# The barrier to self-trapping of a hole by short-range lattice coupling

## Model and conventions

A hole that localises pays kinetic energy and gains energy by deforming the lattice around it. The problems below work out this balance from four premises, which set the range of validity of every result.

1. One hole occupies an isotropic parabolic band of effective mass $m$ and has a real, normalised envelope $\psi(\mathbf r)$. Hole energies increase into the valence band. The zero of energy is a hole at rest in the undeformed crystal.
2. The lattice is an infinite continuum with dilation (relative volume change) $\Delta(\mathbf r)$ and elastic energy density $K\Delta^2/2$, where $K>0$ is the stiffness. It is treated adiabatically, as a static classical field without kinetic energy.
3. The coupling is short-ranged: a dilation shifts the hole energy at the same point by $D\Delta(\mathbf r)$, where $D>0$ is the deformation potential. The model contains no long-range polar coupling.
4. The envelope is a Gaussian whose width $\ell$ cannot fall below a cutoff $a$, which represents the size of one lattice site.

The total energy and the envelope are

$$W=\int\left[\frac{\hbar^2}{2m}|\nabla\psi|^2+D\Delta\,\psi^2+\frac K2\Delta^2\right]d^3r,\qquad \psi=\left(\frac{2}{\ell^2}\right)^{3/4}e^{-\pi r^2/\ell^2}.$$

The **localisation parameter** is $x=a/\ell$. The limit $x=0$ is the free hole, and $x=1$ is a hole confined to one site.

## Problem 1. The cost of localisation

Show that the kinetic energy has the form $Bx^2$, and find $B$.

**Solution.** For $\gamma>0$ the Gaussian integrals are

$$\int e^{-\gamma r^2}d^3r=\left(\frac{\pi}{\gamma}\right)^{3/2},\qquad \int r^2e^{-\gamma r^2}d^3r=\frac{3}{2\gamma}\left(\frac{\pi}{\gamma}\right)^{3/2}.$$

With $\gamma=2\pi/\ell^2$ they give $\int\psi^2d^3r=1$ and $\langle r^2\rangle=3\ell^2/(4\pi)$. Since $\nabla\psi=-(2\pi\mathbf r/\ell^2)\psi$,

$$\int|\nabla\psi|^2d^3r=\frac{4\pi^2}{\ell^4}\langle r^2\rangle=\frac{3\pi}{\ell^2}.$$

Substituting $\ell=a/x$ gives the kinetic energy

$$Bx^2,\qquad B=\frac{3\pi\hbar^2}{2ma^2}.$$

Thus $B$ is the cost of confining the hole to one site.

## Problem 2. The gain from lattice relaxation

At fixed $x$, minimise $W$ over the dilation. Call the minimum the adiabatic energy $E(x)$.

**Solution.** Complete the square in the two terms that contain $\Delta$:

$$D\Delta\,\psi^2+\frac K2\Delta^2=\frac K2\left(\Delta+\frac{D\psi^2}{K}\right)^2-\frac{D^2\psi^4}{2K}.$$

The square is non-negative and vanishes for $\Delta=-D\psi^2/K$, so the relaxed deformation follows the hole density. The first Gaussian integral with $\gamma=4\pi/\ell^2$ gives

$$\int\psi^4d^3r=\frac{8}{\ell^6}\cdot\frac{\ell^3}{8}=\frac{x^3}{a^3}.$$

Adding the kinetic energy,

$$\boxed{E(x)=Bx^2-Sx^3,\qquad S=\frac{D^2}{2Ka^3},\qquad 0\le x\le1.}$$

Here $S$ is the relaxation energy of a hole on one site. The completed square also shows that $W\ge E(x)$ for any dilation field.

## Problem 3. Stable and metastable states

Call a state *stable* if it is the lowest minimum of $E$ on $0\le x\le1$, and *metastable* if it is a local minimum lying above another one. Classify the free and the self-trapped state for all positive $B$ and $S$.

**Solution.** The slope is

$$E'(x)=x\,(2B-3Sx).$$

It is positive between $x=0$ and

$$x_b=\frac{2B}{3S},$$

and negative beyond $x_b$. The free state, with $E(0)=0$, is therefore a local minimum for every $S$: at small $x$ the quadratic cost exceeds the cubic gain.

If $S\le2B/3$, then $x_b\ge1$. The energy rises across the whole interval and there is no self-trapped minimum.

If $S>2B/3$, then $x_b<1$. The energy rises up to $x_b$ and then falls until the cutoff stops it. The end point $x=1$ is a local minimum, the **self-trapped state**, with energy

$$E(1)=B-S.$$

The sign of $B-S$ decides which minimum is lower:

| Coupling | Free state, $x=0$ | Self-trapped state, $x=1$ |
|---|---|---|
| $S\le 2B/3$ | stable | absent |
| $2B/3<S<B$ | stable | metastable |
| $S>B$ | metastable | stable |

At $S=B$ the two minima have equal energy. As $S$ passes through this value, the ground state jumps from $x=0$ to $x=1$.

## Problem 4. The barrier from both sides

For $S>2B/3$, find the barrier that a free hole must cross to self-trap and the barrier for the return. Show that no other sequence of deformations offers a lower crossing within the model.

**Solution.** The curvature at $x_b$ is $E''(x_b)=2B-6Sx_b=-2B$, so this point is a maximum. Its height above the free state is

$$E_b=B\,\frac{4B^2}{9S^2}-S\,\frac{8B^3}{27S^3},$$

that is,

$$\boxed{E_b=\frac{4B^3}{27S^2}.}$$

It tends to $B/3$ as $S$ approaches $2B/3$ and equals $4B/27$ at $S=B$. It decreases with $S$ and stays positive at any finite coupling.

The escape barrier is measured from the self-trapped state:

$$E_{\rm esc}=E_b-E(1)=\frac{4B^3-27BS^2+27S^3}{27S^2}=\frac{(3S-2B)^2(3S+B)}{27S^2}.$$

It vanishes at $S=2B/3$, where the maximum merges with the end point. Its derivative is $dE_{\rm esc}/dS=1-x_b^3>0$. Stronger coupling therefore lowers the barrier into the self-trapped state and raises the barrier out of it.

Now let $x$ and $\Delta(\mathbf r)$ vary along any continuous path from the free to the self-trapped state. The path must pass through $x=x_b$, where Problem 2 gives $W\ge E(x_b)=E_b$. The path with the lattice relaxed at each $x$ attains this bound, so $E_b$ is the lowest crossing for Gaussian envelopes.

## Problem 5. What depends on the cutoff

Express the barrier, the envelope width at its top and the two coupling thresholds through $m$, $K$, $D$ and $a$.

**Solution.** Since $B\propto a^{-2}$ and $S\propto a^{-3}$, the cutoff cancels in $B^3/S^2$:

$$E_b=\frac{4}{27}\left(\frac{3\pi\hbar^2}{2ma^2}\right)^3\left(\frac{2Ka^3}{D^2}\right)^2=\frac{2\pi^3\hbar^6K^2}{m^3D^4}.$$

Doubling the mass divides the barrier by 8, and doubling the deformation potential divides it by 16. The width at the top of the barrier is also independent of $a$:

$$\ell_b=\frac{a}{x_b}=\frac{mD^2}{2\pi\hbar^2K}.$$

The cutoff does enter the classification, because $S/B=2\ell_b/(3a)$. The self-trapped state is metastable for $a<\ell_b<3a/2$ and stable for $\ell_b>3a/2$. Solving the two boundaries for $D$ gives

$$D_{\rm meta}=\sqrt{\frac{2\pi\hbar^2Ka}{m}},\qquad D_{\rm stab}=\sqrt{\frac{3\pi\hbar^2Ka}{m}}.$$

The formula for $E_b$ applies when $D>D_{\rm meta}$.

## Problem 6. The fraction of holes that stay free

Find the equilibrium fraction of free holes at temperature $T$ for $S>B$. Count two classes of states: band states, and one self-trapped site per volume $a^3$. Give both a spin degeneracy of 2 and the same vibrational free energy, and take the holes to be dilute enough for Boltzmann statistics.

**Solution.** Let $\mu$ be the chemical potential on the hole energy scale. Summing over band states of wave vector $\mathbf k$ gives the free density

$$p_f=2\int\frac{d^3k}{(2\pi)^3}\,e^{(\mu-\hbar^2k^2/2m)/k_BT}=2\left(\frac{mk_BT}{2\pi\hbar^2}\right)^{3/2}e^{\mu/k_BT}.$$

The self-trapped holes have energy $B-S$ and density

$$p_t=\frac{2}{a^3}\,e^{(\mu+S-B)/k_BT}.$$

In the ratio $\mu$ cancels. With $2\pi\hbar^2/(ma^2)=4B/3$, the free fraction $f=p_f/(p_f+p_t)$ becomes

$$f=\left[1+\left(\frac{4B}{3k_BT}\right)^{3/2}e^{(S-B)/k_BT}\right]^{-1}.$$

The exponent contains the binding energy $S-B$ of the self-trapped hole, and the barrier height does not enter it.

## Problem 7. A model for holes in α-Ga₂O₃

Represent an α-Ga₂O₃ drift layer by a model oxide with a heavy valence band. Assume a hole mass of 8 electron masses, a stiffness of 300 GPa and a cutoff of 0.3 nm. Compare three assumed deformation potentials: 5, 6.5 and 8 eV. Because all these parameters are assumed, the results belong to the model and are not material data for α-Ga₂O₃.

(a) Find $B$ and the two thresholds.

(b) Classify each case and find its barriers.

(c) For the strongest coupling, find the free fraction at 300 K and 500 K.

(d) For the same coupling, repeat the classification with an assumed cutoff of 0.4 nm.

**Solution.**

(a) Problem 1 gives $B$ = 0.499 eV. By Problem 5, a self-trapped minimum appears above $D_{\rm meta}$ = 5.80 eV and becomes stable above $D_{\rm stab}$ = 7.10 eV.

(b) The three deformation potentials lie below, between and above these thresholds. Problems 2 to 4 give:

| $D$ (eV) | $S$ (eV) | $E(1)$ (meV) | Self-trapped state | $x_b$ | $E_b$ (meV) | $E_{\rm esc}$ (meV) |
|---|---|---|---|---|---|---|
| 5 | 0.247 | 251 | absent | none | none | none |
| 6.5 | 0.418 | 80.9 | metastable | 0.796 | 105 | 24.4 |
| 8 | 0.633 | −134 | stable | 0.525 | 45.9 | 180 |

In the metastable case the escape barrier is lower than the trapping barrier. In the stable case the order is reversed.

The adiabatic energy $E(x)=Bx^2-Sx^3$ is plotted from the free hole at $x=0$ to the one-site hole at $x=1$ for the three deformation potentials, with $a$ = 0.3 nm and $B$ = 0.499 eV held fixed. For $D$ = 5 eV it rises all the way, whereas for 6.5 eV it passes a maximum at $x_b$ and ends in a self-trapped minimum above the free state. For 8 eV the maximum is lower and lies at smaller $x$, and the self-trapped state is 134 meV below the free state.

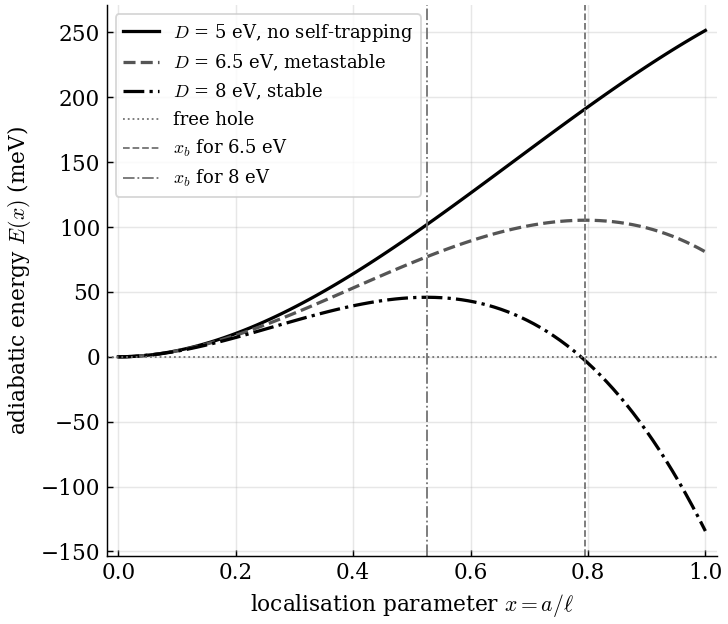

(c) The binding energy is $S-B$ = 134 meV. Problem 6 gives $f$ = 4.26 × 10⁻⁵ at 300 K and $f$ = 7.31 × 10⁻⁴ at 500 K. Heating raises the free fraction, but at both temperatures most holes in the model are self-trapped in equilibrium.

(d) The width at the top of the barrier is $\ell_b$ = 0.571 nm for either cutoff. This exceeds $3a/2$ for $a$ = 0.3 nm, but lies between $a$ and $3a/2$ for $a$ = 0.4 nm. With the larger cutoff, $B$ = 0.281 eV and $S$ = 0.267 eV, so the self-trapped state is metastable and lies 13.5 meV above the free state. The change of cutoff reverses the order of the two minima, while a free hole in the model oxide faces the same barrier in both cases, $E_b=4B^3/(27S^2)$ = 45.9 meV.